# Y-function extraction in a nanotube network transistor: limits and scaling

## Model and conventions

The Y function combines drain current and transconductance so that a constant series resistance cancels. The model device is a carbon nanotube network transistor with palladium contacts. The network is treated as a uniform sheet conducting by holes, and the contacts enter through their resistances alone. Voltages are referred to the source terminal. Gate voltage $V_G$, drain voltage $V_D$, threshold $V_T$ and current $I$ are counted positive in the sense that drives or accumulates holes.

The channel has width $W$, length $L$, mobility $\mu$ and gate capacitance per area $C_i$. Its local sheet charge is $C_i(V_G-V_T-V)$, where $V$ is the channel potential. Diffusion and gate leakage are left out. With source and drain resistances $R_S$ and $R_D$, the channel potential runs from $IR_S$ to $V_D-IR_D$, so

$$I=\beta\int_{IR_S}^{V_D-IR_D}(V_G-V_T-V)\,dV,\qquad \beta=\frac{W}{L}\mu C_i .$$

Define

$$R=R_S+R_D,\qquad \delta=\frac{R_S-R_D}{2},\qquad U=V_G-V_T-\frac{V_D}{2}.$$

The integral then gives

$$I=\beta\,(U-\delta I)(V_D-IR).$$

The charge at the drain end stays positive if $V_G-V_T>V_D$, which is a sufficient condition for the linear regime.

## The elimination

For equal contacts, $\delta=0$. With constant $\mu$ and $R$,

$$I=\frac{\beta UV_D}{1+\beta RU},\qquad g_m=\frac{\partial I}{\partial V_G}\bigg|_{V_D}=\frac{\beta V_D}{(1+\beta RU)^2}.$$

Dividing $I$ by $\sqrt{g_m}$ cancels the denominator:

$$\boxed{Y=\frac{I}{\sqrt{g_m}}=\sqrt{\frac{W}{L}\mu C_iV_D}\left(V_G-V_T-\frac{V_D}{2}\right)}$$

If the slope is $S$ and the extrapolated zero of $Y$ lies at $V_0$, then

$$\mu=\frac{L S^2}{W C_i V_D},\qquad V_T=V_0-\frac{V_D}{2}.$$

Neither result contains $R$. Reading $V_0$ itself as the threshold gives an error of $V_D/2$, which vanishes linearly as $V_D\to0$.

## Dimensional analysis

The five quantities $I,U,V_D,\beta,R$ involve two independent dimensions, voltage and current. They form three dimensionless groups: $IR/V_D$, $x=\beta RU$ and $V_D/U$. For equal contacts the third group drops out:

$$\frac{IR}{V_D}=\frac{x}{1+x},\qquad \frac{g_m}{\beta V_D}=\frac{1}{(1+x)^2},\qquad \frac{Y}{U\sqrt{\beta V_D}}=1 .$$

Here $x$ is the contact resistance divided by the channel resistance $1/(\beta U)$.

| Regime | $IR/V_D$ | $g_m/(\beta V_D)$ |
|---|---|---|
| $x\ll1$, channel-limited | $x(1-x+\dots)$ | $1-2x+\dots$ |
| $x\gg1$, contact-limited | $1-1/x+\dots$ | $x^{-2}(1-2/x+\dots)$ |

The crossover $x=1$ lies at $U=1/(\beta R)$ or, at fixed $U$, at

$$L_c=\mu C_i(WR)U .$$

If $WR$ is constant, changing the width does not move $L_c$. At the crossover, $g_m$ is one quarter of its channel-limited value.

The cancellation holds at every $x$, but sensitivity to errors in $g_m$ does not stay fixed. A small error $\eta$ in $g_m$, with $I$ unchanged, alters $Y$ by the fraction $-\eta(1+x)^2/(2\beta V_D)$. For fixed $\eta$, $\beta$ and $V_D$, this grows as $x^2$ in the contact-limited regime.

## When resistance or mobility depends on the gate

Keep the contacts equal, but let their total resistance be $R+K/U$ and let the mobility be $\mu/(1+\theta U)$, uniform along the channel. Now $\beta$ contains the low-field value $\mu$. The total resistance is

$$\frac{V_D}{I}=\frac{A}{U}+B,\qquad A=\frac1\beta+K,\qquad B=R+\frac{\theta}{\beta}.$$

Thus $I=V_DU/(A+BU)$ and $g_m=V_DA/(A+BU)^2$, which give

$$Y=\sqrt{\frac{V_D}{A}}\,U .$$

The line remains straight, so straightness does not establish that $K=0$ or $\theta=0$. The two parameters act separately:

- **Contact term $K$.** The apparent mobility is $\mu/(1+\kappa)$, with $\kappa=\beta K$. For small $\kappa$ it is $\mu(1-\kappa+\dots)$; for large $\kappa$ it is $(\mu/\kappa)(1-1/\kappa+\dots)$. The crossover is $L_K=\mu C_iWK$, with larger errors in shorter channels.
- **Mobility term $\theta$.** The slope is unaffected. The resistance obtained from $B=V_D/I-A/U$ is $R(1+\tau)$, with $\tau=\theta/(\beta R)$. It tends to $R$ for small $\tau$ and to $\theta/\beta$ for large $\tau$, with relative corrections $\tau$ and $1/\tau$. The crossover is $L_\theta=\mu C_iWR/\theta$, with larger errors in longer channels.

## Unequal contacts

Return to constant $R$ and $\mu$, and set $\varepsilon=\beta\delta V_D$. With $j=IR/V_D$, the current equation becomes

$$j=(x-\varepsilon j)(1-j).$$

To first order in $\varepsilon$,

$$j=\frac{x}{1+x}-\frac{\varepsilon x}{(1+x)^3}.$$

Since $Y/(U\sqrt{\beta V_D})=j/(x\sqrt{dj/dx})$, it follows that

$$\frac{Y}{U\sqrt{\beta V_D}}=1-\varepsilon\,\frac{1+2x}{2(1+x)^2}+O(\varepsilon^2).$$

For $x\ll1$, the factor multiplying $-\varepsilon$ is $1/2-x^2/2+\dots$. The slope falls by the fraction $\varepsilon/2$, and the extracted mobility by $\varepsilon$. For $x\gg1$, the factor is $1/x-3/(2x^2)+\dots$. Its leading term shifts $V_0$ by $\delta V_D/R$ and leaves the slope unchanged. The change between these behaviours lies around $x=1$.

## Numbers for the model transistor

The width is 200 µm, $V_D$ is 0.1 V and $V_G$ is 2.5 V. Assumed parameters are $\mu$ = 20 cm²/(V s), $C_i$ = 50 nF/cm², $R$ = 20 kΩ and $V_T$ = 0.5 V. These give $U$ = 1.95 V. For the gate-dependent cases, assume $K$ = 15 kΩ V or $\theta$ = 0.05 V⁻¹, one at a time.

In the table, $\mu_g=Lg_m/(WC_iV_D)$ is the mobility inferred directly from transconductance for constant $R$ and $\mu$. The last two columns show the Y-function mobility with $K$ present and the apparent resistance with $\theta$ present.

| $L$ (µm) | $x$ | $I$ (µA) | $\mu_g$ (cm²/(V s)) | $\mu_Y$ with $K$ (cm²/(V s)) | $R$ with $\theta$ (kΩ) |
|---|---|---|---|---|---|
| 2 | 3.90 | 3.98 | 0.833 | 8 | 20.5 |
| 10 | 0.780 | 2.19 | 6.31 | 15.4 | 22.5 |
| 50 | 0.156 | 0.675 | 15.0 | 18.9 | 32.5 |

The crossover lengths are $L_K$ = 3 µm, $L_c$ = 7.80 µm and $L_\theta$ = 80 µm. For these parameters, a channel between $L_K$ and $L_\theta$ has both $\kappa<1$ and $\tau<1$.

With constant $R$ and $\mu$, the Y-function mobility stays at the model value for every channel length, whereas $\mu_g$ falls in short channels and is down to one quarter of that value at $L_c$. Both are plotted against $L$ for $R$ = 20 kΩ and $V_D$ = 0.1 V, with $\mu_g$ taken at $V_G$ = 2.5 V. The third curve adds $K$ = 15 kΩ V at $\theta=0$: the Y-function mobility then also drops in short channels, reaching half the model value at $L_K$.

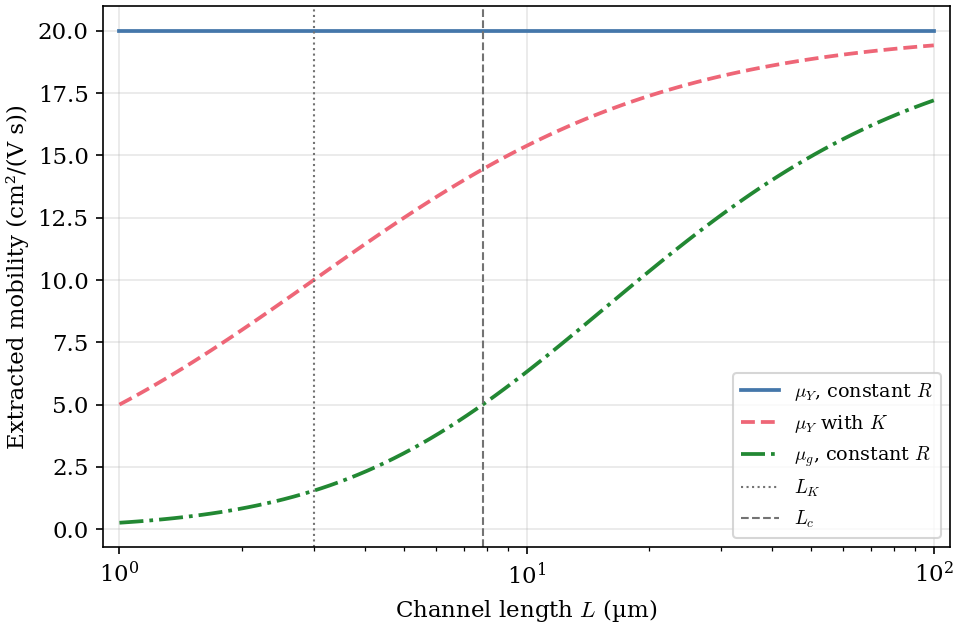

**Two-point extraction.** Take $L$ = 10 µm with constant $R$ and $\mu$. At $V_{G,a}$ = 2.5 V, the model gives $I_a$ = 2.19 µA and $g_{m,a}$ = 0.631 µA/V. At $V_{G,b}$ = 3.5 V, it gives $I_b$ = 2.71 µA and $g_{m,b}$ = 0.421 µA/V. With $r=Y_b/Y_a$ = 1.513, the straight line yields

$$V_0=\frac{rV_{G,a}-V_{G,b}}{r-1},\qquad S^2=\frac{I_a^2/g_{m,a}}{(V_{G,a}-V_0)^2}.$$

Thus $V_0$ = 0.550 V and $S^2$ = 2 µA/V. The formulas above return $\mu$ = 20 cm²/(V s) and $V_T$ = 0.500 V, the model inputs.

**Contact asymmetry.** For $L$ = 2 µm, assume $\delta$ = 5 kΩ at the same total $R$. Then $\varepsilon$ = 0.0500, and the first-order formula lowers $Y$ by 0.916 %. Solving the quadratic current equation gives 0.914 %. The contact-limited intercept shift is 25 mV. Both deviations vanish for equal contacts, where the remaining finite-drain correction is the shift $V_D/2$ in the intercept.